Dear colleague,

The Raman line of your tensile silicon film on relaxed SiGe gives the in-plane strain once we know how the free surface fixes the strain along the normal, and how strain changes the restoring force of the optical phonon. I set this out as a problem with numbers and solve it from elasticity and crystal symmetry.

## The problem

A (001) silicon film lies on a thick, fully relaxed Si$_{1-X}$Ge$_X$ buffer with germanium fraction $X$ = 0.2. Its upper surface is free of stress, and the sample is at 300 K. You observe it in backscattering along the normal and compare its line with that of unstrained silicon at the same temperature.

For silicon we use three compiled values:

- the transverse optical phonon frequency $\omega_0$ = 517 cm⁻¹ (Ioffe Institute), which we take as the zone-centre frequency of the unstrained crystal;
- the elastic constant $C_{11}$ = 165.64 GPa (Oses 2018);
- the elastic constant $C_{12}$ = 63.94 GPa (Oses 2018).

We take both elastic constants to hold at the sample temperature. The remaining parameters are assumed, so the strains, stresses and shifts that rest on them belong to this model film:

- The lattice constant of the buffer follows the assumed linear law $a_{\rm b}=a_{\rm Si}(1+fX)$, with an assumed $f$ = 0.04.
- The phonon deformation potentials are $p=\tilde p\,\omega_0^2$ and $q=\tilde q\,\omega_0^2$, with the assumed values $\tilde p$ = −1.8 and $\tilde q$ = −2.3. For a vibration along a cube axis, $p$ is the change of squared frequency per unit normal strain along that axis, and $q$ is the change per unit normal strain along either of the other two.

The tasks are these.

**(a)** Find the strain and stress of the film if it is coherent with the buffer.

**(b)** Derive the shifts of the three zone-centre optical phonons and evaluate them.

**(c)** Decide which phonon you see, and with which polarisations.

**(d)** Suppose that you read a shift of −5.8 cm⁻¹ with a standard uncertainty of 0.1 cm⁻¹. Find the strain, the stress and the degree of relaxation. Give their uncertainties for an assumed standard uncertainty of 0.1 in each of $\tilde p$ and $\tilde q$, all three errors being independent.

## Conventions and premises

The axes $x$, $y$, $z$ lie along [100], [010], [001], with $z$ normal to the film. Tension counts as positive, and $\varepsilon_{ij}$ denotes tensor strain, so that $\varepsilon_{xy}$ is half the engineering shear. Frequencies are expressed as wavenumbers, that is, angular frequencies divided by $2\pi c$. The potentials $p$ and $q$ then have the unit cm⁻², and a negative shift means a line closer to the laser line.

The film is laterally uniform and linearly elastic, and the buffer imposes its in-plane dimensions without bending. We treat the phonons as harmonic modes of a bulk crystal at zero wave vector and work to first order in strain. The light travels along the normal and does not heat the film, and the film's line is taken to be resolved from those of the buffer.

## (a) Strain and stress

A coherent film takes the in-plane lattice constant of the buffer. Hence $\varepsilon_{xy}=0$ and $\varepsilon_{xx}=\varepsilon_{yy}=e$, where $e$ has the coherent value

$$e_0=\frac{a_{\rm b}-a_{\rm Si}}{a_{\rm Si}}=fX .$$

With the data, $e_0$ = 0.04 × 0.2 = 0.00800, or 0.800 %.

In a laterally uniform film, mechanical equilibrium reduces to $\partial\sigma_{iz}/\partial z=0$. The three components $\sigma_{iz}$ vanish at the free surface, so they vanish through the whole thickness. Hooke's law for a cubic crystal reads

$$\sigma_{zz}=C_{11}\varepsilon_{zz}+C_{12}(\varepsilon_{xx}+\varepsilon_{yy}),\qquad \sigma_{xz}=2C_{44}\varepsilon_{xz},$$

with the other components following by cyclic permutation. The conditions $\sigma_{xz}=\sigma_{yz}=0$ give $\varepsilon_{xz}=\varepsilon_{yz}=0$, so the value of $C_{44}$ is not needed. The condition $\sigma_{zz}=0$ gives

$$\varepsilon_{zz}=-2\kappa e,\qquad \kappa=\frac{C_{12}}{C_{11}}. \tag{1}$$

Inserting this in $\sigma_{xx}=C_{11}e+C_{12}(e+\varepsilon_{zz})$ yields the in-plane stress

$$\sigma=\sigma_{xx}=\sigma_{yy}=Me,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}. \tag{2}$$

The elastic constants give $\kappa$ = 63.94 GPa / 165.64 GPa = 0.386 and $M$ = 180.2 GPa. The coherent film therefore has a normal strain $\varepsilon_{zz}$ = −0.618 % and carries a tensile stress

$\sigma$ = 180.2 GPa × 0.00800 = 1.44 GPa.

## (b) The phonon frequencies

The diamond structure consists of two face-centred cubic sublattices. In an optical mode at zero wave vector they move rigidly against each other, with a relative displacement $\mathbf u$. The harmonic equation of motion is the eigenvalue problem

$$K\mathbf u=\omega^2\mathbf u ,$$

where the real symmetric matrix $K$ is the force-constant matrix divided by the reduced mass and by $(2\pi c)^2$.

The tetrahedral symmetry operations about an atom map each sublattice onto itself. Under them $\mathbf u$ transforms as a vector, while $K$ and the strain transform as tensors of second rank. We need the half-turns about the cube axes, the threefold rotation that permutes $x$, $y$, $z$ cyclically, and the mirror that exchanges $x$ and $y$. In the unstrained crystal they force $K$ to be $\omega_0^2$ times the unit matrix, so the three modes are degenerate.

Now let $K$ acquire a term $\Delta K$ linear in strain. A half-turn about $z$ reverses the $xz$ and $yz$ components of a tensor and leaves the others unchanged, and the other two half-turns act correspondingly. The diagonal components are thus unchanged by all three, while each off-diagonal component has its own pattern of signs. It follows that a diagonal element of $\Delta K$ couples to the diagonal strains alone, and $\Delta K_{xy}$ to $\varepsilon_{xy}$ alone.

The mirror makes the coefficients of $\varepsilon_{xx}$ and $\varepsilon_{yy}$ in $\Delta K_{zz}$ equal, and the threefold rotation carries the result to the other elements. Three constants remain, namely $p$, $q$ and a shear potential $r$:

$$\Delta K=\begin{pmatrix} p\varepsilon_{xx}+q(\varepsilon_{yy}+\varepsilon_{zz}) & 2r\varepsilon_{xy} & 2r\varepsilon_{xz}\\ 2r\varepsilon_{xy} & p\varepsilon_{yy}+q(\varepsilon_{zz}+\varepsilon_{xx}) & 2r\varepsilon_{yz}\\ 2r\varepsilon_{xz} & 2r\varepsilon_{yz} & p\varepsilon_{zz}+q(\varepsilon_{xx}+\varepsilon_{yy})\end{pmatrix}. \tag{3}$$

Your film has no shear components in these axes. The matrix is therefore diagonal, $r$ drops out, and the modes can be taken polarised along $x$, $y$ and $z$. With Eq. (1), the eigenvalues $\lambda=\omega^2-\omega_0^2$ of $\Delta K$ are

$$\lambda_z=p\varepsilon_{zz}+2qe=2e\,(q-\kappa p),$$

$$\lambda_x=\lambda_y=pe+q(e+\varepsilon_{zz})=e\,[\,p+(1-2\kappa)q\,].$$

The triplet splits into a singlet polarised along the normal and a doublet polarised in the plane. Expanding the square root,

$$\Delta\omega=\sqrt{\omega_0^2+\lambda}-\omega_0=\frac{\lambda}{2\omega_0}-\frac{\lambda^2}{8\omega_0^3}+\dots$$

The second term is quadratic in strain, an order already left out of Eq. (3), so we keep the first. The singlet shifts by

$$\boxed{\;\Delta\omega_z=\frac{e}{\omega_0}\left(q-p\,\frac{C_{12}}{C_{11}}\right)\;} \tag{4}$$

and the doublet by

$$\Delta\omega_{x,y}=\frac{e}{2\omega_0}\left[p+q\left(1-\frac{2C_{12}}{C_{11}}\right)\right]. \tag{5}$$

In both formulas a potential in cm⁻² is divided by a frequency in cm⁻¹, which leaves a shift in cm⁻¹.

The assumed potentials are $p$ = −4.81 × 10⁵ cm⁻² and $q$ = −6.15 × 10⁵ cm⁻². Writing Eq. (4) as $\Delta\omega_z=be$ defines the strain coefficient $b=\omega_0(\tilde q-\kappa\tilde p)$, whose value is

$b$ = 517 cm⁻¹ × (−1.605) = −830 cm⁻¹.

For the coherent film the singlet shift is then

$\Delta\omega_z$ = (−830 cm⁻¹) × 0.00800 = **−6.64 cm⁻¹**,

and Eq. (5) gives $\Delta\omega_{x,y}$ = −4.81 cm⁻¹. By Eq. (2), the singlet shift per unit biaxial stress is $b/M$ = −4.60 cm⁻¹/GPa.

The two terms of Eq. (4) act in opposite directions here. The in-plane stretch contributes $qe_0/\omega_0$ = −9.51 cm⁻¹, and the contraction along the normal gives back $-\kappa pe_0/\omega_0$ = 2.87 cm⁻¹. If you left out the contraction, you would overestimate the magnitude of the shift by 43 %.

The same results can be sorted into a change of volume and a change of shape. The relative volume change is $2e+\varepsilon_{zz}=2(1-\kappa)e$, and the trace of Eq. (3) shows that it fixes the mean shift $\overline{\Delta\omega}$ of the three modes. The tetragonal distortion $\varepsilon_{zz}-e=-(1+2\kappa)e$ fixes the splitting $s=\Delta\omega_z-\Delta\omega_{x,y}$:

$$\overline{\Delta\omega}=\frac{(p+2q)(1-\kappa)\,e}{3\omega_0},\qquad s=-\frac{(p-q)(1+2\kappa)\,e}{2\omega_0}.$$

For the coherent film, $\overline{\Delta\omega}$ = −5.42 cm⁻¹ and $s$ = −1.83 cm⁻¹. The singlet lies at $\overline{\Delta\omega}+2s/3$ and the doublet at $\overline{\Delta\omega}-s/3$, so the volume change supplies 82 % of the singlet shift.

## (c) The mode that you see

First-order Raman scattering arises from the part $\delta\chi$ of the susceptibility that is linear in $\mathbf u$. We take this tensor to be symmetric and evaluate its coefficients $\partial\chi_{ij}/\partial u_k$ in the unstrained crystal.

A coefficient survives all three half-turns if the numbers of times that $x$, $y$ and $z$ occur among its indices are all even or all odd. With three indices, each must occur once. The threefold rotation and the mirror make the surviving coefficients equal to a single constant $d$, so

$$\delta\chi=d\begin{pmatrix}0&u_z&u_y\\u_z&0&u_x\\u_y&u_x&0\end{pmatrix}.$$

In backscattering along $z$, the incident and scattered polarisations lie in the plane. Write them as $\mathbf n_{\rm i}=(\cos\varphi_{\rm i},\sin\varphi_{\rm i},0)$ and $\mathbf n_{\rm s}=(\cos\varphi_{\rm s},\sin\varphi_{\rm s},0)$, with both angles measured from [100] towards [010]. The scattering amplitude is proportional to

$$\mathbf n_{\rm s}\cdot\delta\chi\,\mathbf n_{\rm i}=d\,u_z\sin(\varphi_{\rm i}+\varphi_{\rm s}). \tag{6}$$

Neither $u_x$ nor $u_y$ appears, so the line that you record is the singlet of Eq. (4). The doublet stays absent in the strained film, because the half-turn about $z$ remains a symmetry: it reverses $u_x$ and $u_y$ while leaving the in-plane components of $\chi$ unchanged.

The intensity varies as $\sin^2(\varphi_{\rm i}+\varphi_{\rm s})$. It is greatest with both polarisations along [110], or with one along [100] and the other along [010]. It vanishes with both along [100], or with one along [110] and the other along $[1\bar10]$.

## (d) From your reading to the strain

Inverting Eq. (4) for the reading $\Delta\omega_{\rm m}$ gives $e_{\rm m}=\Delta\omega_{\rm m}/b$, that is,

$e_{\rm m}$ = (−5.8 cm⁻¹) / (−830 cm⁻¹) = 0.699 %.

Equation (2) turns this into a stress $Me_{\rm m}$ = 1.26 GPa. I define the degree of relaxation as the fraction of the coherent strain that is missing, $\rho=1-e_{\rm m}/e_0$, and find $\rho$ = 12.6 %.

This inversion extends to a film that has relaxed uniformly but unequally along $x$ and $y$. The free surface then requires $\varepsilon_{zz}=-\kappa(\varepsilon_{xx}+\varepsilon_{yy})$ and $\varepsilon_{xz}=\varepsilon_{yz}=0$. In Eq. (3) the $z$ direction is still an eigenvector, whatever the value of $\varepsilon_{xy}$, and its eigenvalue is $(q-\kappa p)(\varepsilon_{xx}+\varepsilon_{yy})$. In that case your $e_{\rm m}$ is the mean of the two in-plane normal strains, and the line position does not reveal their difference.

For the uncertainties we hold $\omega_0$, $\kappa$, $M$ and $e_0$ fixed and propagate the three independent errors to first order. Differentiating $e_{\rm m}=\Delta\omega_{\rm m}/[\omega_0(\tilde q-\kappa\tilde p)]$ and adding in quadrature gives

$$\left(\frac{\delta e_{\rm m}}{e_{\rm m}}\right)^2=\left(\frac{\delta\omega}{\Delta\omega_{\rm m}}\right)^2+\frac{(\delta\tilde q)^2+\kappa^2(\delta\tilde p)^2}{(\tilde q-\kappa\tilde p)^2}, \tag{7}$$

where $\delta\omega$, $\delta\tilde p$ and $\delta\tilde q$ are the standard uncertainties stated in the problem. The reading contributes a relative uncertainty of 1.7 % and the potentials contribute 6.7 %, which combine to 6.9 %. The results for the model film are collected below.

| Quantity | Coherent film | From your reading |
|---|---|---|
| Singlet shift (cm⁻¹) | −6.64 | −5.8 ± 0.1 |
| In-plane strain (%) | 0.80 | 0.70 ± 0.05 |
| Normal strain (%) | -0.62 | -0.54 ± 0.04 |
| In-plane stress (GPa) | 1.44 | 1.26 ± 0.09 |
| Relaxation (%) | 0 | 12.6 ± 6.0 |

The inferred relaxation lies 2.1 standard uncertainties from zero, and the potentials account for the larger part of that uncertainty. With $\tilde p$ unchanged, a fully coherent film would give the same reading if $\tilde q$ were $\Delta\omega_{\rm m}/(\omega_0e_0)+\kappa\tilde p$ = −2.10, in place of the assumed −2.3.

You can separate these two explanations by measuring the film's (004) plane spacing with X-rays, since its relative change from unstrained silicon is $\varepsilon_{zz}$ and Eq. (1) contains neither $p$ nor $q$. A coherent film gives −0.618 %, whereas the partly relaxed film with the assumed potentials gives −0.540 %. In either case the X-ray strain and the Raman reading together determine the coefficient for your film, $b=-2\kappa\,\Delta\omega_{\rm m}/\varepsilon_{zz}$, without any assumed value of the deformation potentials.

How closely does the Raman reading alone fix the strain? The plot shows the shifts of Eqs. (4) and (5) against $e$ for $\tilde p$ = −1.8 and $\tilde q$ = −2.3, with two further singlet lines for which $|b|$ is raised and lowered by the standard uncertainty of 6.7 % that the potentials contribute. Your reading meets the central singlet line at 0.70 % and the outer two at 0.66 % and 0.75 %, all below the coherent strain of 0.80 %.

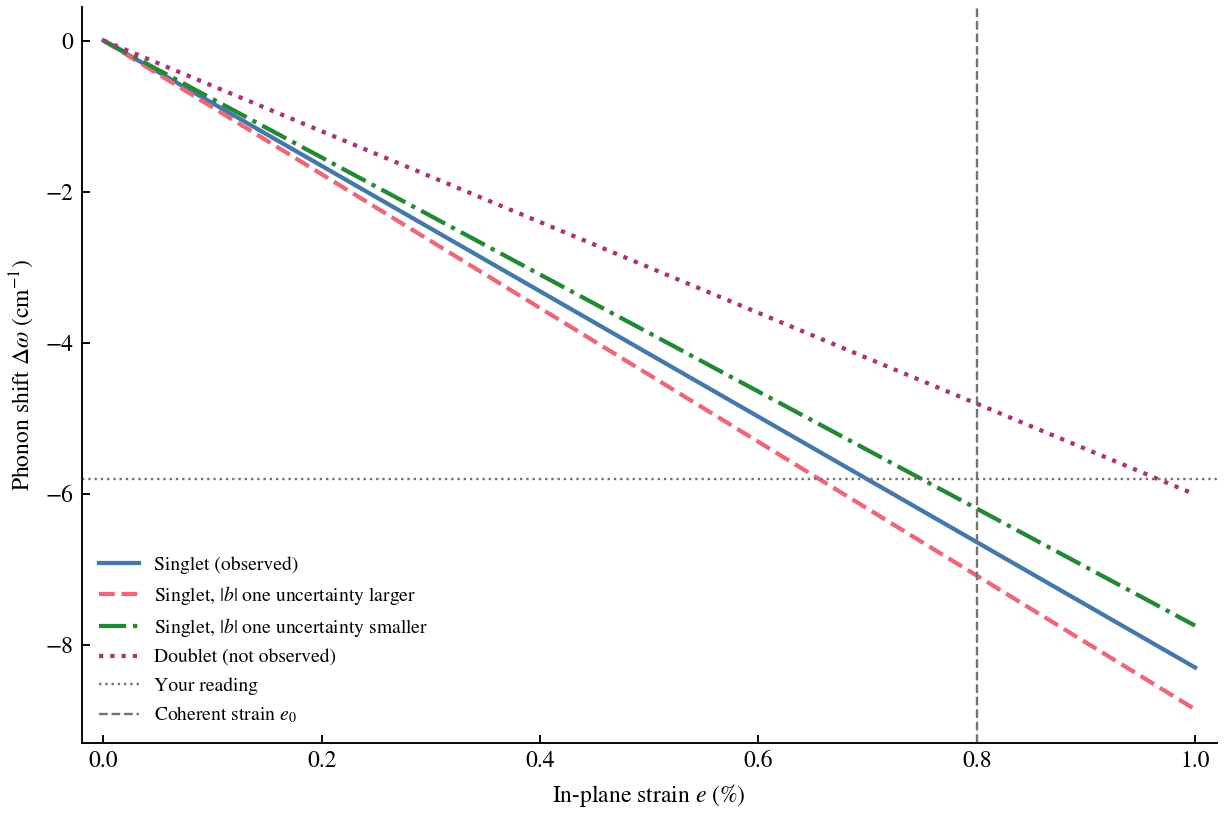

